\section*{Symmetry and positivity of the linearised collision operator}

\textbf{Statement.} Let electrons in a finite set of states $k$ scatter at rates $W_{kk'}$ (from $k$ to $k'$) off impurities and phonons held in equilibrium at temperature $T$. Let $f^0_k$ be the Fermi function, $g_k=f^0_k(1-f^0_k)$, and write the occupation as $f_k=f^0_k+g_k\Phi_k/k_BT$ with real $\Phi_k$. To first order in $\Phi$, collisions give $\partial f_k/\partial t=-(\mathcal P\Phi)_k$, where
\begin{equation}
(\mathcal P\Phi)_k=\frac{1}{k_BT}\sum_{k'}P_{kk'}(\Phi_k-\Phi_{k'}),\qquad P_{kk'}=W_{kk'}f^0_k(1-f^0_{k'}).
\end{equation}
With $\langle\Psi,\Phi\rangle=\sum_k\Psi_k\Phi_k$,
\begin{equation}
\langle\Psi,\mathcal P\Phi\rangle=\frac{1}{2k_BT}\sum_{k,k'}P_{kk'}(\Psi_k-\Psi_{k'})(\Phi_k-\Phi_{k'})=\langle\Phi,\mathcal P\Psi\rangle,\qquad \langle\Phi,\mathcal P\Phi\rangle\ge0.
\end{equation}

\textbf{Proof.} Detailed balance reads $W_{kk'}e^{-E_k/k_BT}=W_{k'k}e^{-E_{k'}/k_BT}$. Since $f^0_k/(1-f^0_k)=e^{-(E_k-\mu)/k_BT}$, it follows that $P_{kk'}=P_{k'k}$. The net loss from $k$ to $k'$ is $W_{kk'}f_k(1-f_{k'})-W_{k'k}f_{k'}(1-f_k)$. Its zeroth order cancels, and its first order is
\begin{equation}
\frac{P_{kk'}}{k_BT}\left[(1-f^0_k)\Phi_k-f^0_{k'}\Phi_{k'}-(1-f^0_{k'})\Phi_{k'}+f^0_k\Phi_k\right]=\frac{P_{kk'}}{k_BT}(\Phi_k-\Phi_{k'}).
\end{equation}
Multiply by $\Psi_k$, sum over $k$ and $k'$, and average with the same sum after exchanging $k$ and $k'$. This gives the symmetric form. For $\Psi=\Phi$ each term is a non-negative weight times a square. $\square$

\textbf{Question.} A copper line with zinc impurities at 4 K is represented by a four-state model: two levels at $\mu\pm\Delta/2$, each with one state moving forward and one moving backward at a common speed. Zinc reverses the direction at fixed energy, at a rate $w$ proportional to its concentration. Phonons of energy $\Delta$ and occupation $n$ transfer electrons between the levels, upward at rate $An$ and downward at $A(n+1)$ with reversal, and likewise with $B$ for $A$ without reversal. How does the decay rate $\lambda$ of a uniform current respond, without a field, if one condition changes?

\textbf{Reasoning.} Take $\Phi=a$ for forward and $-a$ for backward states. Both levels have the same $g_k=g$, so symmetry gives $P_{kk'}^2=P_{kk'}P_{k'k}=W_{kk'}W_{k'k}\,g^2$. Hence $\mathcal P\Phi=\lambda g\Phi/k_BT$ with
\begin{equation}
\lambda=2\left[w+A\sqrt{n(n+1)}\right]=2w+\frac{A}{\sinh(\Delta/2k_BT)}.
\end{equation}
\begin{itemize}
\item Doubling the zinc concentration adds positive terms, so $\lambda$ rises. It less than doubles, because the phonon part stays.
\item Doubling $T$ raises $n$, so $\lambda$ rises. The phonon part more than doubles: it grows by the factor $2\cosh(\Delta/4k_BT)$, with $T$ the initial temperature.
\item Doubling $B$ changes nothing, because $\Phi_k-\Phi_{k'}=0$ for these transitions.
\end{itemize}

\textbf{Calculation.} The assumed parameters are $\Delta=$ 1 meV, $w=$ 0.1 ps$^{-1}$, $A=$ 0.04 ps$^{-1}$ and $B=$ 0.5 ps$^{-1}$.

\begin{tabular}{lcc}
Condition & $\lambda$ (ps$^{-1}$) & Change (\%)\\
\hline
initial & 0.220 & --\\
zinc doubled & 0.420 & +91.0\\
$T$ raised to 8 K & 0.251 & +14.0\\
$B$ doubled & 0.220 & 0\\
\end{tabular}

In this model, doubling the zinc concentration raises the decay rate more than doubling the temperature does.

How far would the line have to be heated, at its initial zinc concentration, to raise $\lambda$ as much as doubling the zinc at 4 K does? The plot shows $\lambda$ against temperature for $\Delta=$ 1 meV, $w=$ 0.1 ps$^{-1}$ and $A=$ 0.04 ps$^{-1}$, with the value for doubled zinc at 4 K as a horizontal line. The curve reaches this line only at about 32 K.

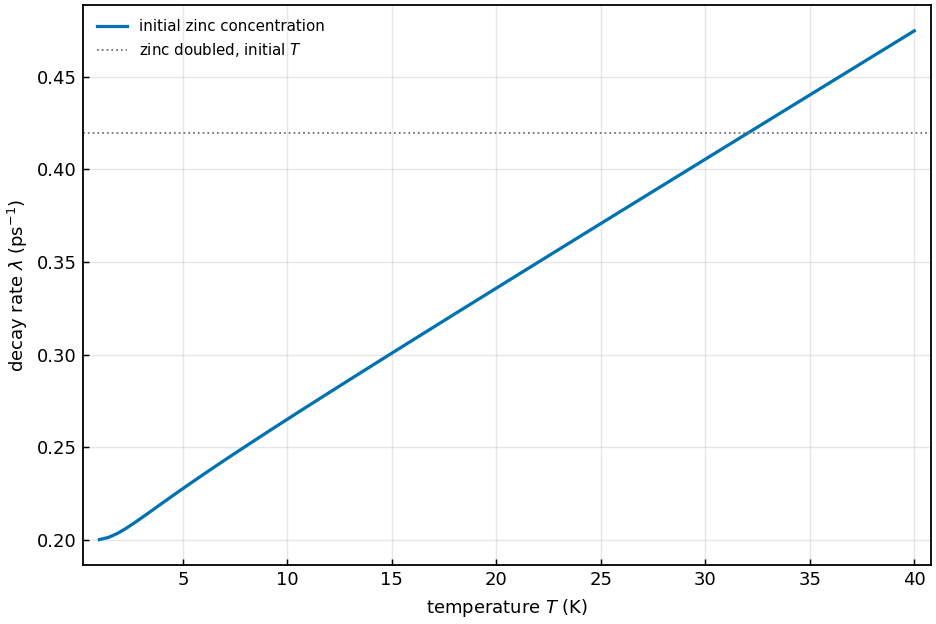

